# Appendix: Coulomb and spin–orbit parameters from the $^3F$ and $^3P$ levels of $3d^2$

## A.1 Model and data

The $3d^2$ configuration of V$^{3+}$ is modelled by two electrons that share one radial function in a central field. Angular momenta are in units of $\hbar$, and energies are divided by $hc$ and quoted as wavenumbers. The Hamiltonian is

$$H=E_0+V+\zeta\,(\mathbf l_1\cdot\mathbf s_1+\mathbf l_2\cdot\mathbf s_2),\qquad V=\frac{e^2}{4\pi\varepsilon_0 r_{12}},$$

with $E_0$ constant. As a premise, $H$ is restricted to the spin-triplet states of this configuration.

The table gives level energies $y_i$ above $^3F_2$. They were made for this exercise, so the inferred parameters belong to the model.

| $i$ | Level | $y_i$ (cm⁻¹) | Standard deviation (cm⁻¹) |
|---|---|---|---|
| 1 | $^3F_3$ | 316 | 2 |
| 2 | $^3F_4$ | 733 | 2 |
| 3 | $^3P_0$ | 13114 | 5 |
| 4 | $^3P_1$ | 13210 | 5 |
| 5 | $^3P_2$ | 13429 | 5 |

The listed errors are independent and have zero mean. Their standard deviations $\sigma_i$ are called $\sigma_F$ for the first two rows and $\sigma_P$ for the last three. The three $^3P$ values also share one calibration error, independent of the others, with zero mean and standard deviation $\sigma_c$ = 10 cm⁻¹. The problem is to find $\zeta$ and the part of the Coulomb interaction that these data determine, with their uncertainties.

## A.2 Highest-weight state and ladder recursion

The phases of the basis states are fixed by

$$J_\pm|j\,m\rangle=\sqrt{(j\mp m)(j\pm m+1)}\;|j,m\pm1\rangle .$$

Let $\mathbf J=\mathbf j_1+\mathbf j_2$, and let

$$n=j_1+j_2-J,\qquad a=J+j_1-j_2,\qquad b=J-j_1+j_2$$

be non-negative integers. A state with $M=J$ expands in product states $|m_1,m_2\rangle$ as

$$|JJ\rangle=\sum_{q=0}^{n}c_q\,|j_1-q,\;j_2-n+q\rangle .$$

Since $\mathbf J^2=J_-J_++J_z(J_z+1)$, it has angular momentum $J$ if $J_+|JJ\rangle=0$. Setting the coefficient of each product state in $(j_{1+}+j_{2+})|JJ\rangle$ to zero gives

$$c_{q+1}\sqrt{(a+n-q)(q+1)}+c_q\sqrt{(n-q)(b+q+1)}=0$$

for $q=0,\dots,n-1$. The solution is unique up to a factor $N$:

$$c_q=(-1)^qN\sqrt{\frac{(a+n-q)!\,(b+q)!}{q!\,(n-q)!}} .$$

Comparing coefficients of $z^n$ in $(1-z)^{-a-1}(1-z)^{-b-1}=(1-z)^{-a-b-2}$ yields the normalisation sum,

$$|N|^{-2}=a!\,b!\sum_{q=0}^n\binom{a+n-q}{n-q}\binom{b+q}{q}=a!\,b!\binom{a+b+n+1}{n}.$$

The Condon–Shortley choice $c_0=\langle j_1j_1,\,j_2\,J-j_1|JJ\rangle>0$ makes $N$ positive. For $m_1+m_2=J$, therefore,

$$\langle j_1m_1,j_2m_2|JJ\rangle=(-1)^{j_1-m_1}\sqrt{\frac{(2J+1)!\,(j_1+j_2-J)!}{(j_1+j_2+J+1)!\,(J+j_1-j_2)!\,(J-j_1+j_2)!}}\;\sqrt{\frac{(j_1+m_1)!\,(j_2+m_2)!}{(j_1-m_1)!\,(j_2-m_2)!}}. \tag{A1}$$

Write $C^{M}_{m_1m_2}=\langle j_1m_1,j_2m_2|JM\rangle$. Applying $J_-=j_{1-}+j_{2-}$ to $|JM\rangle$ gives

$$\sqrt{(J+M)(J-M+1)}\;C^{M-1}_{m_1m_2}=\sqrt{(j_1-m_1)(j_1+m_1+1)}\;C^{M}_{m_1+1,m_2}+\sqrt{(j_2-m_2)(j_2+m_2+1)}\;C^{M}_{m_1,m_2+1}. \tag{A2}$$

The factor on the left is non-zero for $M>-J$, so (A1) and (A2) fix all lower $M$ with no further choice of phase.

## A.3 The triplet levels

For $j_1=j_2$ we have $a=b$ and $c_{n-q}=(-1)^nc_q$. Particle exchange commutes with $J_-$, so the whole multiplet has exchange parity $(-1)^n$. The spin triplet has $n=0$ and is symmetric. The Pauli principle then requires an antisymmetric orbital state, with $n=4-L$ odd. This leaves $L=3$ and $L=1$, the terms $^3F$ and $^3P$.

Define $D(m,m')=(|m,m'\rangle-|m',m\rangle)/\sqrt2$. With $j_1=j_2=2$, (A1) gives the orbital states $|L\,M_L\rangle$

$$|3\,3\rangle=D(2,1),\qquad |1\,1\rangle=\sqrt{\tfrac25}\,D(2,-1)-\sqrt{\tfrac35}\,D(1,0).$$

Two steps of (A2) give

$$|3\,2\rangle=D(2,0),\qquad |3\,1\rangle=\sqrt{\tfrac35}\,D(2,-1)+\sqrt{\tfrac25}\,D(1,0).$$

The multipole expansion of $1/r_{12}$ gives, for $m_1+m_2=m_3+m_4$,

$$\langle m_1,m_2|V|m_3,m_4\rangle=\sum_{k=0,2,4}g^k(m_1,m_3)\,g^k(m_4,m_2)\,F^{(k)}.$$

The Slater integral $F^{(k)}$ is the radial average of $e^2r_<^k/(4\pi\varepsilon_0r_>^{k+1})$, where $r_<$ and $r_>$ are the smaller and larger electron radii. In terms of 3j symbols the angular factors are

$$g^k(m,m')=5\,(-1)^m\begin{pmatrix}2&k&2\\0&0&0\end{pmatrix}\begin{pmatrix}2&k&2\\-m&m-m'&m'\end{pmatrix}.$$

They obey $g^k(m,m')=g^k(-m,-m')=(-1)^{m-m'}g^k(m',m)$, and $g^0(m,m')=\delta_{mm'}$. The other values needed are:

| $(m,m')$ | $(2,2)$ | $(1,1)$ | $(0,0)$ | $(2,1)$ | $(1,0)$ | $(2,0)$ | $(1,-1)$ | $(2,-1)$ |
|---|---|---|---|---|---|---|---|---|
| $7g^2$ | $-2$ | $1$ | $2$ | $\sqrt6$ | $1$ | $-2$ | $-\sqrt6$ | $0$ |
| $21g^4$ | $1$ | $-4$ | $6$ | $-\sqrt5$ | $\sqrt{30}$ | $\sqrt{15}$ | $-2\sqrt{10}$ | $-\sqrt{35}$ |

Put $F_0=F^{(0)}$, $F_2=F^{(2)}/7^2$ and $F_4=F^{(4)}/21^2$, and define the Racah parameters $A=F_0-49F_4$ and $B=F_2-5F_4$. A matrix element between two $D$ states is a direct integral minus an exchange integral. In the basis $D(2,-1)$, $D(1,0)$,

$$V=\begin{pmatrix}F_0-2F_2-39F_4&-3\sqrt6\,(F_2-5F_4)\\-3\sqrt6\,(F_2-5F_4)&F_0+F_2-54F_4\end{pmatrix}=\begin{pmatrix}A-2B&-3\sqrt6\,B\\-3\sqrt6\,B&A+B\end{pmatrix}.$$

The states $|3\,1\rangle$ and $|1\,1\rangle$ are its eigenvectors, with eigenvalues

$$V_{L=3}=A-8B,\qquad V_{L=1}=A+7B .$$

Because $V$ commutes with $\mathbf L$ and $\mathbf S$, these values hold throughout each term.

The operator $\mathbf s_1-\mathbf s_2$ is odd under spin exchange and has no matrix elements between triplet states. Each $\mathbf s_i$ can thus be replaced by $\mathbf S/2$, and the spin–orbit operator becomes $\tfrac12\zeta\,\mathbf L\cdot\mathbf S$. The states built from (A1) and (A2) with $j_1=L$ and $j_2=S=1$ diagonalise it:

$$E(L,J)=E_0+V_L+\tfrac14\zeta\,[J(J+1)-L(L+1)-2].$$

Subtracting $E(3,2)$ removes $E_0$ and $A$ and gives the model values of the data,

$$y_i^{\rm mod}=15B\,p_i+\zeta x_i,\qquad p=(0,0,1,1,1),\qquad x=\left(\tfrac32,\tfrac72,1,\tfrac32,\tfrac52\right). \tag{A3}$$

## A.4 Inversion

We minimise $\chi^2=\sum_i(y_i-y_i^{\rm mod})^2/\sigma_i^2$. Let $\bar y=(y_3+y_4+y_5)/3$; the corresponding mean of $x_i$ is $5/3$. The condition $\partial\chi^2/\partial B=0$ gives

$$B=\frac1{15}\left(\bar y-\frac53\,\zeta\right). \tag{A4}$$

Inserting this into $\partial\chi^2/\partial\zeta=0$ gives

$$\zeta=\frac1W\left[\frac{3y_1+7y_2}{2\sigma_F^2}+\frac{-4y_3-y_4+5y_5}{6\sigma_P^2}\right],\qquad W=\frac{29}{2\sigma_F^2}+\frac{7}{6\sigma_P^2}. \tag{A5}$$

The data yield $\zeta$ = 209.6 cm⁻¹ and $B$ = 860.1 cm⁻¹. The residuals $y_i-y_i^{\rm mod}$, in the order of the data table, are 1.5, -0.7, 2.8, -6.1 and 3.3 cm⁻¹, and $\chi^2$ = 2.9.

A common shift of the $^3P$ values is absorbed by $B$ and leaves the residuals unchanged. The expected minimum of $\chi^2$ is therefore that of a linear two-parameter fit to five independent values, $5-2=3$. The residuals have the size that the stated errors imply.

The levels of both terms lie close to one straight line through the origin, of slope $\zeta$ = 209.6 cm⁻¹, once the Coulomb separation $15B$ is subtracted from the $^3P$ values. The plot shows $y_i-15B\,p_i$ against $x_i$, with $B$ held at 860.1 cm⁻¹. The points for $^3F_3$ and $^3P_1$ nearly coincide, as (A3) requires, because both have $x_i=3/2$.

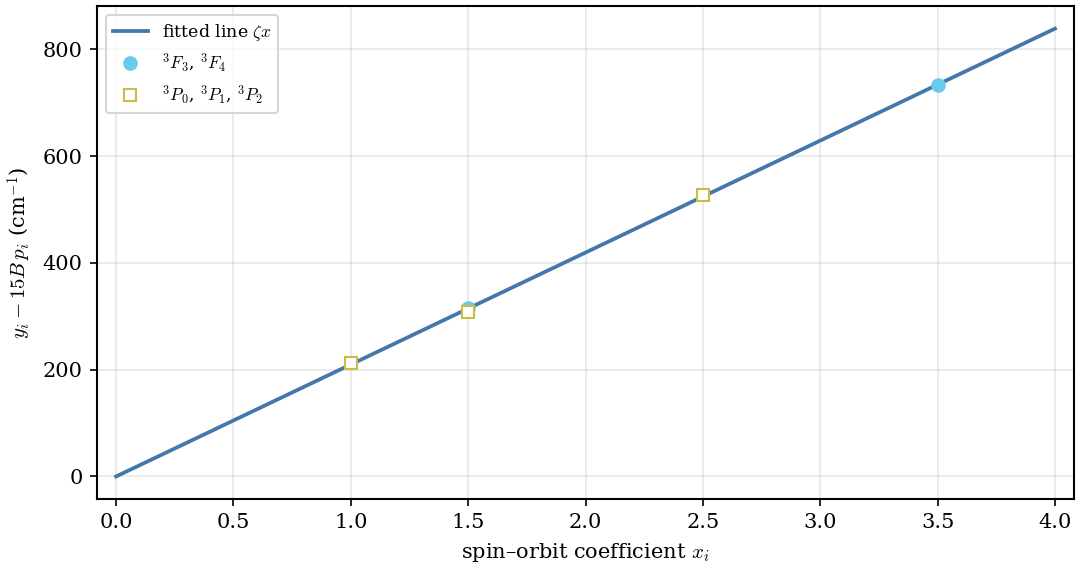

## A.5 Propagation of errors

Equations (A4) and (A5) are linear in the data, so the errors $\delta\zeta$ and $\delta B$ follow from the same expressions with $\delta y_i$ in place of $y_i$.

The $^3P$ weights in (A5) sum to zero. Hence the calibration error cancels from $\zeta$, and $\delta\zeta$ is uncorrelated with $\delta\bar y$. The bracket in (A5) has variance $W$, and $\bar y$ has variance $\sigma_P^2/3+\sigma_c^2$. It follows that

$$\sigma_\zeta^2=\frac1W,\qquad \sigma_B^2=\frac1{15^2}\left(\frac{\sigma_P^2}{3}+\sigma_c^2+\frac{25}{9W}\right),\qquad \operatorname{cov}(B,\zeta)=-\frac1{9W}.$$

The inferred parameters, with one standard deviation, are

- $\zeta$ = 209.6 ± 0.5 cm⁻¹,
- $B$ = 860.1 ± 0.7 cm⁻¹,

and their correlation coefficient is −0.083. The two $^3F$ intervals supply 98.7% of the weight $W$ that fixes $\zeta$. The calibration error supplies 91.7% of the variance of $B$.

The replacement $F_2\to F_2+5t$, $F_4\to F_4+t$ leaves $B$, and with it all five values (A3), unchanged for any $t$. Separating the two Slater integrals therefore needs a further input. Take an assumed ratio $\rho=F^{(4)}/F^{(2)}$ = 0.6, with an assumed standard deviation $\sigma_\rho$ = 0.05 and an error independent of the data. Then

$$F^{(2)}=\frac{21^2B}{9-5\rho},$$

and to first order in the errors

$$\left(\frac{\sigma_{F^{(2)}}}{F^{(2)}}\right)^2=\left(\frac{\sigma_B}{B}\right)^2+\left(\frac{5\sigma_\rho}{9-5\rho}\right)^2 .$$

This gives $F^{(2)}$ = 6.32 × 10⁴ cm⁻¹ with a relative uncertainty of 4.2%. The level data contribute $\sigma_B/B$ = 0.081% to this quadrature sum, so the uncertainty of $F^{(2)}$ is dominated by that of the assumed ratio.